Singlet and triplet levels of two spins 1/2 with a Dzyaloshinskii–Moriya term

QUESTION

I am working with a model of a semiconductor double quantum dot that holds one electron in each dot. The orbital motion has been eliminated, and what is left is a Hamiltonian for the two spins:

H₀ = J S₁·S₂ + D (S₁×S₂)_z, with J > 0.

For D = 0 this is a singlet with a triplet at a height J above it. What are the levels when D is not zero? Which states mix, and how far is the triplet split? I also want to sweep a magnetic field through the point where a triplet level comes down to the singlet. Do the two levels cross there or repel, and does the direction of the field matter?

ANSWER

In short, with R = √(J² + D²):

• The levels are J/4 (twice) and −J/4 ± R/2.
• The singlet mixes with T₀ and with no other state, by an angle a with tan 2a = D/J.
• The triplet is split by (R − J)/2, which tends to D²/(4J) for small D/J.
• With the field along z the levels cross. With the field normal to z they repel, and to leading order in D/J the gap is D/√2.

The derivation follows.

1. Premises and conventions

The spin operators are dimensionless (ħ is left out), so J and D are energies. The vector D points along z. Arrows give the z components, spin 1 first. The field B acts on the spins alone, with the same isotropic factor g > 0 in both dots, and J and D do not depend on B:

H = H₀ + b n·(S₁ + S₂), b = g μ_B B ≥ 0,

where n is the unit vector along the field. I take D > 0. This loses nothing, because exchanging the labels 1 and 2 reverses the sign of S₁×S₂ and leaves every other term as it is.

The basis states are

|S⟩ = (|↑↓⟩ − |↓↑⟩)/√2
|T₀⟩ = (|↑↓⟩ + |↓↑⟩)/√2
|T₊⟩ = |↑↑⟩, |T₋⟩ = |↓↓⟩.

From S₁·S₂ = ½[(S₁ + S₂)² − S₁² − S₂²] and S₁² = S₂² = 3/4, the Heisenberg term gives −3J/4 for the singlet and J/4 for each triplet state.

2. What the antisymmetric term does

Write Z = (S₁×S₂)_z = S₁ˣS₂ʸ − S₁ʸS₂ˣ. Two symmetries fix its form before any matrix element is computed.

First, Z changes sign when the two spins are exchanged. The singlet is odd under this exchange and the triplets are even, so Z turns the singlet into triplets and triplets into the singlet. It has no matrix element between two triplet states.

Second, Z is the z component of a vector product, so it is unchanged by a common rotation of both spins about z. It therefore conserves S₁ᶻ + S₂ᶻ. The singlet has total z component 0, and the one triplet state with that value is T₀.

Hence Z couples S to T₀ and to nothing else, and it gives zero on T₊ and T₋.

For the size of the coupling, use S^± = Sˣ ± iSʸ. Multiplying out,

S₁⁺S₂⁻ = S₁ˣS₂ˣ + S₁ʸS₂ʸ − iZ
S₁⁻S₂⁺ = S₁ˣS₂ˣ + S₁ʸS₂ʸ + iZ,

and subtracting the second line from the first gives

Z = (i/2)(S₁⁺S₂⁻ − S₁⁻S₂⁺).

So Z|↑↓⟩ = −(i/2)|↓↑⟩ and Z|↓↑⟩ = (i/2)|↑↓⟩. Taking the difference and the sum of these,

Z|S⟩ = −(i/2)|T₀⟩, Z|T₀⟩ = (i/2)|S⟩.

The factor i can be absorbed in the phase of the triplet state. With |t⟩ = −i|T₀⟩,

Z|S⟩ = ½|t⟩, Z|t⟩ = ½|S⟩.

3. The levels without a field

T₊ and T₋ are eigenstates with energy J/4. In the basis (S, t) the rest of H₀ is the real matrix

[ −3J/4   D/2 ]
[  D/2    J/4 ]

Its trace is −J/2, and half the difference of its diagonal elements is J/2 in magnitude. The eigenvalues of a real symmetric 2×2 matrix are the mean of the diagonal elements plus or minus the root of (half their difference)² + (off-diagonal element)². Therefore

E± = −J/4 ± √(J²/4 + D²/4) = −J/4 ± R/2.

Nothing was expanded in D, so this holds for every ratio D/J.

4. The mixing angle

Take the orthonormal pair

|g⟩ = cos a |S⟩ − sin a |t⟩
|e⟩ = sin a |S⟩ + cos a |t⟩.

These are eigenstates if H₀ has no matrix element between them:

⟨e|H₀|g⟩ = −J sin a cos a + (D/2)(cos²a − sin²a)
= −(J/2) sin 2a + (D/2) cos 2a = 0.

This gives tan 2a = D/J. Choose 0 < a < π/4, so that cos 2a = J/R and sin 2a = D/R. The energy of |g⟩ is then

−J/4 − (J/2) cos 2a − (D/2) sin 2a = −J/4 − (J² + D²)/(2R) = −J/4 − R/2,

so |g⟩ is the ground state and |e⟩ belongs to E₊. The triplet weight in the ground state is sin²a = ½(1 − J/R).

Going back to the arrows, with −sin a |t⟩ = i sin a |T₀⟩,

|g⟩ = (e^{ia}|↑↓⟩ − e^{−ia}|↓↑⟩)/√2 = exp[ia(S₁ᶻ − S₂ᶻ)] |S⟩.

The ground state is thus a singlet whose two spins have been turned about z in opposite senses, each by a, which makes a relative twist of 2a. The twist shows in the correlations:

⟨S₁ˣS₂ˣ + S₁ʸS₂ʸ⟩ = −½ cos 2a, ⟨Z⟩ = −½ sin 2a.

The second is negative for D > 0, so the twist has the sense that lowers the energy of the antisymmetric term.

5. The splitting of the triplet

The level E₊ lies above the pair T₊, T₋ by

Δ = E₊ − J/4 = (R − J)/2.

Multiplying and dividing by R + J, and using R² − J² = D²,

Δ = D² / [2(R + J)].

Since R > J, Δ is smaller than D²/(4J), and it tends to this value as D/J → 0. The splitting starts at second order because Z has no matrix element inside the triplet: T₀ is raised through its coupling to the singlet, which lies below it.

6. Field along z: a crossing

For n along z the field term commutes with H₀. The states |g⟩ and |e⟩ have total z component 0 and keep their energies, while T₊ and T₋ move to J/4 + b and J/4 − b. The level of T₋ meets the ground level when

J/4 − b = −J/4 − R/2, that is b = (J + R)/2.

The two states differ in the conserved quantity S₁ᶻ + S₂ᶻ, so no matrix element joins them and the levels cross.

7. Field normal to z: a repulsion

H₀ is unchanged by common rotations about z, so all field directions normal to z give the same spectrum. Take n along x and write X = S₁ˣ + S₂ˣ. Define

|w⟩ = −i(|↑↑⟩ + |↓↓⟩)/√2, |v⟩ = (|↑↑⟩ − |↓↓⟩)/√2.

With X = ½(S⁺ + S⁻), where S^± now belong to the total spin,

X|S⟩ = 0, X|t⟩ = |w⟩, X|w⟩ = |t⟩, X|v⟩ = 0.

The state v therefore stays at J/4 for every field. In the basis (S, t, w) the rest of H is

[ −3J/4   D/2    0  ]
[  D/2    J/4    b  ]
[   0      b    J/4 ]

Do any of its levels meet? Let (c₁, c₂, c₃) be an eigenvector, with b > 0. The first row determines c₂ from c₁, and the second row then determines c₃. If c₁ were zero, the whole vector would vanish. So each eigenvalue has a single eigenvector up to a factor, and since a real symmetric matrix has a full set of eigenvectors, the three eigenvalues are distinct. These three levels never cross at b > 0, whatever the size of D > 0.

To find the gap, put E = J/4 + ε. The characteristic equation is

(J + ε)(ε² − b²) = ε D²/4,

or, multiplied out, ε³ + Jε² − (b² + D²/4)ε − Jb² = 0. The product of the three roots is Jb² > 0 and their sum is −J < 0, so one root is positive and two are negative. The level v has ε = 0. The two negative roots are therefore the two lowest levels of the whole dimer, and their distance is the gap we want.

For D = 0 they meet at b = J, where both have ε = −J. Near this point measure the field and the energy in units of D:

b = J + xD, ε = −J + yD.

Then J + ε = yD, and

ε² − b² = (ε − b)(ε + b) = [−2J + (y − x)D] (y + x)D.

Insert this, divide by D², and let D/J → 0 at fixed x:

−2J y(y + x) = −J/4, or y(y + x) = 1/8.

The two solutions are y = [−x ± √(x² + ½)]/2. The third root of the cubic goes to infinity in these units, because it belongs to ε near +J. The gap in this window is

E₂ − E₁ → D √(x² + ½) = √[(b − J)² + D²/2].

Its minimum lies at b = J and equals D/√2.

The factor can be read off from the states. The combinations |m⟩ = (|t⟩ − |w⟩)/√2 and |p⟩ = (|t⟩ + |w⟩)/√2 have X = −1 and X = +1. The antisymmetric term couples the singlet to t with strength D/2, and t is shared equally between m and p. Only m comes down to the singlet, and its matrix element is

⟨m|H|S⟩ = (1/√2)(D/2) = D/(2√2).

At the degeneracy of two coupled levels the gap is twice the matrix element, which is again D/√2. The repulsion is of first order in D, while the splitting of the triplet without a field is of second order.

8. Numbers for a model double dot

Assume J = 0.2 meV, D = 0.02 meV and g = 2. These are parameters of the model and do not describe a particular device.

Without a field:

• Mixing angle: a = 2.86 degrees.
• Triplet weight in the ground state: 0.248 percent.
• Triplet splitting: (R − J)/2 = 0.499 µeV.

In a field:

• Field along z: the levels cross at B = (J + R)/(2gμ_B) = 1.732 T.
• Field normal to z: the leading-order minimum of the gap lies at B = J/(gμ_B) = 1.728 T, and D/√2 = 14.142 µeV.

Diagonalising the full 4×4 Hamiltonian at this second field gives a distance of 14.140 µeV between the two lowest levels. For these parameters the gap at the anticrossing is more than twenty times the triplet splitting without a field.

The field strength b, measured from J in units of D, is varied in the plot, with D/J held at 0.1. For the field along z the levels of g and T₋ cross, while for the field normal to z the two lowest levels bend away from each other and leave a gap.

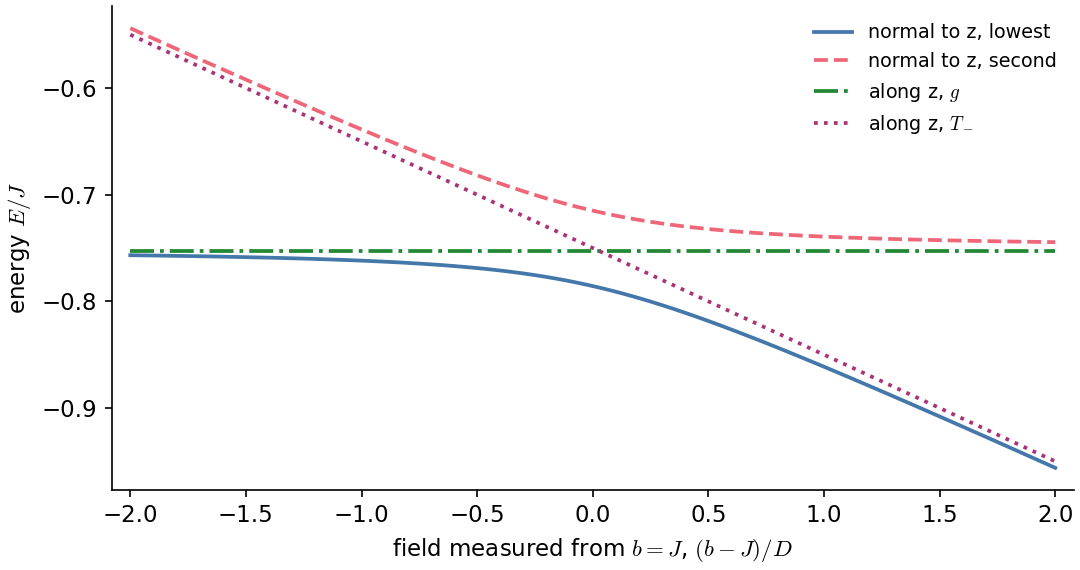

